# Detached length of a zipping cantilever

A conducting cantilever is clamped above an electrode that carries an insulating layer. A voltage holds the outer part of the beam flat against the insulator, and a span of length $s$ next to the clamp stays detached. Shortening this span adds capacitance, which lowers the energy at fixed voltage, but it forces the beam to descend over a shorter distance, which raises the bending energy. We find $s$ by minimising the sum, first over the shape of the span and then over its length. The beam is allowed a built-in curl throughout.

## Premises and conventions

The beam has length $L$, width $b$ and thickness $t$. The coordinate $x$ runs from the clamp at $x=0$ to the free end at $x=L$, and a prime denotes $d/dx$. The gap $h(x)$ is the height of the underside of the beam above the upper surface of the dielectric, so $h''>0$ means that the beam is concave upward. Within the beam, $z$ is measured upward from the midplane. The dielectric has thickness $t_d$ and relative permittivity $\varepsilon_r$, and the open gap has the permittivity $\varepsilon_0$ of vacuum. Units are SI.

1. **Elasticity.** The beam is a uniform, linearly elastic Euler–Bernoulli strip with $t\ll s$ and small slopes, $|h'|\ll1$. It bends along its length and stays flat across its width. The modulus $E$ is the ratio of axial stress to axial strain under this constraint, and $I=bt^3/12$. The weight of the beam is omitted.

2. **Curl.** When held flat, the film carries an axial residual stress $\sigma_1z$, with a gradient $\sigma_1\ge0$ that is the same at every $x$. Tensile stress is positive.

3. **Supports.** The clamp imposes $h(0)=g$ and $h'(0)=0$. The dielectric is rigid, flat and frictionless, and it imposes $h\ge0$. Since the far end is free to slide, the beam carries no axial force.

4. **Field.** The beam and the electrode are equipotentials, and a source holds their electrostatic potential difference at $V>0$. The dielectric is linear and contains no fixed charge. At each $x$ the field is that of a parallel-plate capacitor with the local gap, and fringing fields are omitted.

5. **Zipped state.** The beam is at rest and lies flat on one interval $s\le x\le L-a$ of nonzero length. The length $a\ge0$ allows for a tip that has curled away from the surface.

6. **Omitted energies.** The equivalent gap of the dielectric, $d=t_d/\varepsilon_r$, satisfies $d\ll g$. The field energy of the parts of the beam with $h>0$ is omitted, and there is no adhesion between beam and dielectric.

We call premises 1–6 the sharp-edge model, because in it the whole electrostatic energy gain is made at the edge of the contact. The two energies omitted in premise 6 are examined after the main result.

## The energy at fixed voltage

### Bending energy

A curvature $h''$ gives the layer at height $z$ the axial strain $-zh''$ relative to the flat film. Adding the resulting stress to the residual stress gives

$$
\sigma(x,z)=(\sigma_1-Eh'')\,z=-E\,(h''-\kappa_0)\,z,
\qquad \kappa_0=\frac{\sigma_1}{E}. \tag{1}
$$

The elastic energy per unit volume is $\sigma^2/2E$, apart from a term that does not depend on the shape. The integral of $z^2$ over the cross-section is $I$, so the bending energy is

$$
U_b=\frac{EI}{2}\int_0^L(h''-\kappa_0)^2\,dx. \tag{2}
$$

The bending moment, defined as the derivative of the energy per unit length with respect to curvature, is $M=EI(h''-\kappa_0)$. It vanishes at the natural curvature $\kappa_0$. An unloaded beam therefore takes the shape $h=g+\kappa_0x^2/2$, and its tip stands above the level of the clamp by

$$
\Delta=\tfrac12\kappa_0L^2 .
$$

Holding the beam flat costs, by (2), an energy per unit length

$$
\Gamma_\kappa=\tfrac12EI\kappa_0^2. \tag{3}
$$

### Electrostatic energy

There is no free charge on the upper surface of the dielectric, so the electric displacement $D$ has the same value in the gap and in the dielectric. The two voltage drops add:

$$
V=\frac{Dh}{\varepsilon_0}+\frac{Dt_d}{\varepsilon_0\varepsilon_r}=\frac{D\,(h+d)}{\varepsilon_0}.
$$

The dielectric thus acts as an extra gap of thickness $d$. The charge per unit length of the beam has magnitude $bD$, and the capacitance is

$$
C=\varepsilon_0b\int_0^L\frac{dx}{h+d}. \tag{4}
$$

Suppose that a change of shape alters the capacitance by $dC$. The stored field energy changes by $\tfrac12V^2dC$. The source moves a charge $V\,dC$ through the potential difference $V$, and so loses the energy $V^2dC$. The field and the source together change their energy by $-\tfrac12V^2dC$. Stable equilibrium at fixed voltage is therefore a minimum of

$$
G=U_b-\tfrac12CV^2 .
$$

It is convenient to introduce the electrostatic energy gained per unit length of contact,

$$
\Gamma=\frac{\varepsilon_0bV^2}{2d}, \tag{5}
$$

which has the dimension of a force. In terms of $\Gamma$, equations (2) and (4) give

$$
G=\frac{EI}{2}\int_0^L(h''-\kappa_0)^2\,dx-\Gamma\int_0^L\frac{d}{h+d}\,dx. \tag{6}
$$

The weight $d/(h+d)$ equals 1 where the beam is in contact and falls to $d/(g+d)$ at the clamp. Premise 6 replaces it by 0 wherever $h>0$. The second integral then becomes the contact length, and the energy of the sharp-edge model is

$$
G=\frac{EI}{2}\int_0^L(h''-\kappa_0)^2\,dx-\Gamma\,(L-s-a). \tag{7}
$$

## The shape at fixed contact edges

With $s$ and $a$ held fixed, the last term of (7) is a constant, and the shape is the one that minimises the bending energy.

We first need the conditions at a contact edge. If the slope changes by $\theta$ over a length $\ell$, the Cauchy–Schwarz inequality gives $\int h''^2dx\ge\theta^2/\ell$ on that length. This diverges as $\ell\to0$, so a shape of finite energy has no kink. Both $h$ and $h'$ are continuous, and they vanish at the edges of the flat interval. The span next to the clamp, which we call the root span, has the four boundary conditions

$$
h(0)=g,\qquad h'(0)=0,\qquad h(s)=0,\qquad h'(s)=0. \tag{8}
$$

The root span, the flat interval and the tip can now be treated one at a time.

### The root span

Expanding the square in the bending energy gives

$$
\frac{EI}{2}\int_0^s(h''-\kappa_0)^2dx
=\frac{EI}{2}\int_0^sh''^2dx-EI\kappa_0\,\big[h'(s)-h'(0)\big]+\Gamma_\kappa s. \tag{9}
$$

The middle term vanishes by (8), because the span begins and ends horizontally. The last term does not depend on the shape. Hence the curl has no influence on the shape of the span, and it remains to minimise $\int h''^2dx$.

Write $h=h_0+\eta$, where $h_0$ satisfies (8) and the variation $\eta$ vanishes, together with its slope, at both ends. Two integrations by parts give

$$
\int_0^sh_0''\,\eta''\,dx=\big[h_0''\eta'-h_0'''\eta\big]_0^s+\int_0^sh_0''''\,\eta\,dx=\int_0^sh_0''''\,\eta\,dx .
$$

The first variation vanishes for every $\eta$ if $h_0''''=0$, that is, if $h_0$ is a cubic. For that choice

$$
\int_0^sh''^2dx=\int_0^sh_0''^2dx+\int_0^s\eta''^2dx ,
$$

and the last integral is positive unless $\eta=0$. The cubic is therefore the unique minimum.

The conditions at the clamp leave $h_0=g+c_2x^2+c_3x^3$. The conditions at the contact edge read

$$
g+c_2s^2+c_3s^3=0,\qquad 2c_2s+3c_3s^2=0 ,
$$

with the solution $c_2=-3g/s^2$ and $c_3=2g/s^3$. In terms of $\xi=x/s$,

$$
h_0=g\,(1-3\xi^2+2\xi^3)=g\,(1-\xi)^2(1+2\xi). \tag{10}
$$

The factored form shows that $h_0>0$ for $0\le\xi<1$, so the span does not penetrate the dielectric. Its slope and curvature are

$$
h_0'=-\frac{6g}{s}\,\xi(1-\xi),\qquad h_0''=\frac{6g}{s^2}\,(2\xi-1). \tag{11}
$$

The span is S-shaped: concave downward at the clamp, concave upward at the contact edge, and steepest at its midpoint, where $|h_0'|=3g/2s$. Since $\int_0^1(2\xi-1)^2d\xi=\tfrac13$,

$$
\frac{EI}{2}\int_0^sh_0''^2dx=\frac{EI}{2}\cdot\frac{36g^2}{s^4}\cdot\frac{s}{3}=\frac{6EIg^2}{s^3}. \tag{12}
$$

### The flat interval and the tip

On the flat interval $h''=0$, and the bending energy is $\Gamma_\kappa(L-s-a)$.

The tip starts with zero height and zero slope at $x=L-a$, and nothing constrains its other end. Its bending energy is non-negative, and it is zero for the shape $h=\kappa_0(x-L+a)^2/2$. This shape respects $h\ge0$ because $\kappa_0\ge0$. A detached tip therefore recovers its natural curvature and contributes no bending energy.

## The detached length

We add the three bending energies, using (9) and (12) for the root span, and insert the sum in (7):

$$
G(s,a)=\frac{6EIg^2}{s^3}+\Gamma_\kappa s+\Gamma_\kappa(L-s-a)-\Gamma(L-s-a).
$$

The two terms in $\Gamma_\kappa s$ cancel, which leaves

$$
G(s,a)=\frac{6EIg^2}{s^3}+\Gamma s+(\Gamma-\Gamma_\kappa)(a-L). \tag{13}
$$

The energy is a function of $s$ plus a function of $a$, so the two edges can be treated independently.

The dependence on $a$ is linear, with slope $\Gamma-\Gamma_\kappa$. If $\Gamma>\Gamma_\kappa$, lifting the tip costs more electrostatic energy than it releases in bending, and the minimum lies at $a=0$. If $\Gamma<\Gamma_\kappa$, the energy falls steadily as $a$ grows, until the flat interval has disappeared. We take $\Gamma>\Gamma_\kappa$ and $a=0$ from here on.

The derivatives with respect to $s$ are

$$
\frac{\partial G}{\partial s}=-\frac{18EIg^2}{s^4}+\Gamma,
\qquad
\frac{\partial^2G}{\partial s^2}=\frac{72EIg^2}{s^5}>0. \tag{14}
$$

The first term of $\partial G/\partial s$ is the elastic drive to peel the beam off the surface, and the second is the electrostatic drive to close the span. The first derivative increases monotonically from $-\infty$ toward $\Gamma>0$. It therefore has one zero $s_0$, and this zero is the minimum of $G$. It satisfies

$$
\frac{18EIg^2}{s_0^4}=\Gamma. \tag{15}
$$

Substituting $\Gamma$ from (5) gives the detached length:

$$
\boxed{\;s_0=\left[\frac{36\,EI\,g^2d}{\varepsilon_0\,b\,V^2}\right]^{1/4},\qquad d=\frac{t_d}{\varepsilon_r}\;} \tag{16}
$$

With $I=bt^3/12$ the width cancels, and

$$
s_0=\left[\frac{3Et^3g^2d}{\varepsilon_0V^2}\right]^{1/4}. \tag{17}
$$

The detached length is proportional to $V^{-1/2}$, so four times the voltage halves it. It grows as $g^{1/2}$, $t^{3/4}$ and $d^{1/4}$. It does not depend on $L$, and it does not depend on the curl. The reason for the latter is contained in (9) and (13): the curl costs the same energy $\Gamma_\kappa$ per unit length in the root span as on the flat interval, so moving the edge between them leaves that cost unchanged.

## Consequences

### The condition at the contact edge

By (11), the curvature just on the detached side of the edge is $\kappa_e=6g/s_0^2$, while on the flat side it is zero. Equation (15) can be written as

$$
\tfrac12EI\kappa_e^2=\Gamma. \tag{18}
$$

The bending moment thus jumps at the edge by $EI\kappa_e=\sqrt{2EI\Gamma}$. The voltage fixes the edge curvature independently of $g$, and the span takes the length $s_0=\sqrt{6g/\kappa_e}$ at which the cubic has this curvature.

At the clamp the curvature is $-\kappa_e$, opposite in sign to the natural curvature. By (1), the axial stress has its largest magnitude on the faces of the film at the clamp:

$$
\sigma_{\max}=\frac{Et}{2}\left(\frac{6g}{s_0^2}+\kappa_0\right). \tag{19}
$$

### Energy and capacitance

By (15), the bending term $6EIg^2/s_0^3$ equals $\Gamma s_0/3$. The minimum of (13) is then

$$
G_0=\tfrac43\Gamma s_0-(\Gamma-\Gamma_\kappa)L. \tag{20}
$$

The capacitance of the sharp-edge model is that of the contact area,

$$
C_0=\frac{\varepsilon_0b}{d}\,(L-s_0). \tag{21}
$$

These two expressions can be checked against each other. Since $G$ is stationary with respect to the shape, its total derivative with respect to $V$ must equal the explicit derivative $-C_0V$. In (20), $\Gamma$ is proportional to $V^2$ and $\Gamma s_0$ is proportional to $V^{3/2}$. Hence

$$
\frac{dG_0}{dV}=\frac{2\Gamma s_0}{V}-\frac{2\Gamma L}{V}=-\frac{\varepsilon_0bV}{d}\,(L-s_0)=-C_0V ,
$$

as required.

### The range of voltage

Premise 5 imposes two lower limits on the voltage. First, the root span must fit on the beam, $s_0<L$. By (16) this means

$$
V>V_L=\frac{6g}{L^2}\sqrt{\frac{EId}{\varepsilon_0b}}, \tag{22}
$$

and the result can be written as $s_0=L\sqrt{V_L/V}$. Second, the tip must stay down, $\Gamma>\Gamma_\kappa$. By (3) and (5) this means

$$
V>V_\kappa=\kappa_0\sqrt{\frac{EId}{\varepsilon_0b}}. \tag{23}
$$

The ratio of the two limits is

$$
\frac{V_\kappa}{V_L}=\frac{\kappa_0L^2}{6g}=\frac{\Delta}{3g}. \tag{24}
$$

If the unloaded tip rises by more than $3g$, the curl sets the higher limit, and a falling voltage peels the beam from its tip before the root span has reached the end. Thus the curl, which is absent from the value of $s_0$, enters the range of voltage in which that value applies. Both limits are conditions for keeping a beam that is already zipped in that state.

Premise 1 limits the voltage from above. Since $s_0$ shrinks as $V$ grows, the voltage must be low enough that $3g/2s_0\ll1$, that $t\ll s_0$, and that the film remains linearly elastic at the stress (19).

## The omitted energies

### Adhesion

Let a work of adhesion $w$ per unit area act on the contact. It adds $-wb(L-s-a)$ to (7), which has the same form as the electrostatic term. Every later step of the minimisation holds with $\Gamma$ replaced by $\Gamma+wb$, and (15) gives

$$
s_w=s_0\left(1+\frac{wb}{\Gamma}\right)^{-1/4}. \tag{25}
$$

Adhesion shortens the span. Omitting it amounts to the condition $w\ll\Gamma/b=\varepsilon_0V^2/2d$.

### The size of the open-gap energy

The field term dropped in passing from (6) to (7) can be evaluated on the cubic (10). Put $\delta=d/g$ and $u=1-\xi$, so that $h_0=gu^2(3-2u)$. The term is

$$
-\Gamma\int_0^s\frac{d}{h_0+d}\,dx=-\Gamma s\,J(\delta),
\qquad
J(\delta)=\int_0^1\frac{\delta\,du}{\delta+u^2(3-2u)}. \tag{26}
$$

Since $J$ does not depend on $s$, the omitted term has the magnitude of the fraction $J$ of the term $\Gamma s$ retained in (13), and the same holds for their derivatives with respect to $s$. The substitution $u=v\sqrt\delta$ gives

$$
J=\sqrt\delta\int_0^{1/\sqrt\delta}\frac{dv}{1+v^2\,(3-2v\sqrt\delta)} .
$$

Over the whole range of integration the bracket is at least 1, so the integrand is at most $1/(1+v^2)$. This bounds $J$. It also allows the limit $\delta\to0$ to be taken under the integral, by dominated convergence, and the integrand then becomes $1/(1+3v^2)$. The two results are

$$
J<\frac{\pi}{2}\sqrt\delta,
\qquad
\lim_{\delta\to0}\frac{J}{\sqrt\delta}=\frac{\pi}{2\sqrt3}. \tag{27}
$$

The omitted fraction vanishes as $\sqrt{d/g}$, which connects the two statements about the field in premise 6. The square root arises from the wedge next to the contact edge. There the gap opens quadratically, and it stays below $d$ over a length of order $s\sqrt{d/g}$.

### The direction of the change in length

The direction in which the open-gap field moves the contact edge can be found without assuming a cubic shape. Keep premises 1–5 and the absence of adhesion, but use the full energy (6). Let $S$ be the length of the root span in an equilibrium of this model. Setting the first variation of (6) to zero on a detached part gives

$$
EI\,h''''=-q(h),\qquad q(h)=\frac{\Gamma d}{(h+d)^2}, \tag{28}
$$

where $q$ is the downward electrostatic force per unit length.

The load $q$ is bounded. The dielectric can push on the beam but cannot pull, so it cannot supply a concentrated couple. The bending moment is therefore continuous at the contact edge, and the conditions there are $h=h'=h''=0$.

Now consider the quantity

$$
H=EI\left(h'h'''-\tfrac12h''^2\right)-\frac{\Gamma d}{h+d}. \tag{29}
$$

Its derivative is $H'=h'\,(EIh''''+q)$, which vanishes by (28). Hence $H$ is constant along a detached part, and its value at the contact edge is $-\Gamma$. At the clamp, where $h=g$ and $h'=0$, the equation $H=-\Gamma$ becomes

$$
\tfrac12EI\,h''(0)^2=\Gamma\,\frac{g}{g+d},
\qquad\text{or}\qquad
|h''(0)|=\frac{6g}{s_0^2\sqrt{1+\delta}}, \tag{30}
$$

where (15) has been used in the second form. The magnitude of the clamp curvature is that of the sharp-edge model divided by $\sqrt{1+\delta}$.

To relate this curvature to $S$, multiply (28) by $\varphi=x(S-x)^2/S^2$ and integrate over the span. This cubic has $\varphi(0)=\varphi(S)=\varphi'(S)=0$, $\varphi'(0)=1$ and $\varphi'''=6/S^2$. Four integrations by parts give

$$
\int_0^S\varphi\,h''''\,dx=\big[\varphi h'''-\varphi'h''+\varphi''h'-\varphi'''h\big]_0^S=h''(0)+\frac{6g}{S^2}.
$$

By (28) the left side equals $-(1/EI)\int_0^S\varphi q\,dx$, which is negative because $\varphi$ and $q$ are positive inside the span. Therefore $h''(0)$ is negative, with $|h''(0)|>6g/S^2$. Combining this inequality with (30) gives

$$
S>s_0\,(1+\delta)^{1/4}. \tag{31}
$$

The open-gap field lengthens the root span, and (16) is a lower bound on the detached length of the model that retains this field.

The same constant $H$ applies to a lifted tip, whose contact edge obeys the same conditions. At the free end the moment and the shear force vanish, so $h''=\kappa_0$ and $h'''=0$. The equation $H=-\Gamma$ then reads $\Gamma_\kappa+\Gamma d/[h(L)+d]=\Gamma$, and

$$
h(L)=d\,\frac{\Gamma_\kappa}{\Gamma-\Gamma_\kappa}. \tag{32}
$$

For a curled beam, a finite positive tip height requires $\Gamma>\Gamma_\kappa$. The limit (23) thus remains a necessary condition when the open-gap field is retained.

## Numerical illustration: a curled gold film in a zipping switch

Consider a model switch with the following assumed parameters. The gold beam has length $L=$ 300 µm, width $b=$ 30 µm and thickness $t=$ 1 µm, and it is clamped at the height $g=$ 2 µm. Its assumed residual stress gradient is $\sigma_1=$ 10 MPa/µm. The dielectric has an assumed thickness $t_d=$ 150 nm and an assumed relative permittivity $\varepsilon_r=$ 7.5. The film is assumed to be a single crystal with the elastic constants of bulk gold, with its cube axes along its length, width and thickness. The results below belong to this model.

**Modulus.** The compiled room-temperature elastic constants of gold, as listed by Blaschke, are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa. Let $e_{xx}$, $e_{yy}$ and $e_{zz}$ be the strains caused by bending. The strip stays flat across its width, so $e_{yy}=0$. Its faces are free of normal stress, so $C_{12}e_{xx}+C_{11}e_{zz}=0$. The axial bending stress is $C_{11}e_{xx}+C_{12}e_{zz}$, and eliminating $e_{zz}$ gives

$$
E=C_{11}-\frac{C_{12}^2}{C_{11}}. \tag{33}
$$

Thus $E=$ 54.4 GPa and $EI=$ 1.36 × 10⁻¹³ N m².

**Curl and voltage limits.** The natural curvature (1) corresponds to a radius $1/\kappa_0=$ 5.44 mm, and the unloaded tip rises by $\Delta=$ 8.27 µm. The equivalent gap is $d=$ 20 nm, so $\delta=$ 0.010. Equations (22) and (23) give $V_L=$ 0.427 V and $V_\kappa=$ 0.588 V. Since $\Delta>3g$, the curl sets the higher of the two limits.

The detached length (16) grows as $V^{-1/2}$ when the voltage falls, as plotted for three clamp heights with the other parameters fixed; each line applies only below $s_0=L$ and to the right of $V_\kappa$, which does not depend on $g$. For $g=$ 1 µm and 2 µm, a falling voltage reaches $V_\kappa$ first, and the beam peels from its tip. For $g=$ 4 µm, where $\Delta<3g$, the root span reaches the end of the beam first, at $V_L=$ 0.853 V.

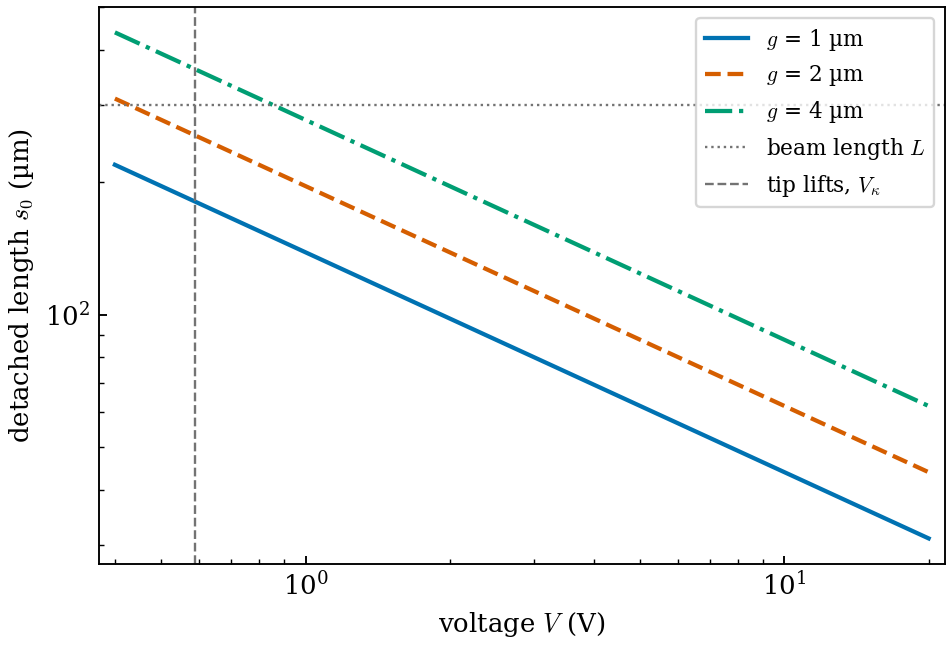

**Detached length.** Let the zipped beam be held at $V=$ 10 V, which exceeds both limits. The electrostatic energy per unit length of contact is $\Gamma=$ 664 nN, and the cost of flattening the curl is $\Gamma_\kappa=$ 2.30 nN. Equation (16) gives

$s_0=$ **62.0 µm**.

The remaining 79.3 % of the beam lies on the dielectric. The table gives the detached length, the largest slope from (11) and the capacitance (21) at this voltage, at half of it and at twice it.

| $V$ (V) | $s_0$ (µm) | $3g/2s_0$ | $C_0$ (pF) |
|---|---|---|---|
| 5 | 87.6 | 0.0342 | 2.82 |
| 10 | 62.0 | 0.0484 | 3.16 |
| 20 | 43.8 | 0.0685 | 3.40 |

**The premises at the working voltage.** At 10 V the largest slope is below one tenth, and $t/s_0=$ 0.016. By (19), premise 1 requires the film to be linearly elastic up to a stress of 90 MPa. By (25), omitting adhesion requires a work of adhesion much smaller than $\Gamma/b=$ 22.1 mJ/m². The integral (26) gives $J=$ 0.095 for the omitted open-gap energy as a fraction of $\Gamma s_0$, and the limiting form in (27) gives 0.091. With the open-gap field retained, (31) places the contact edge more than 62.1 µm from the clamp.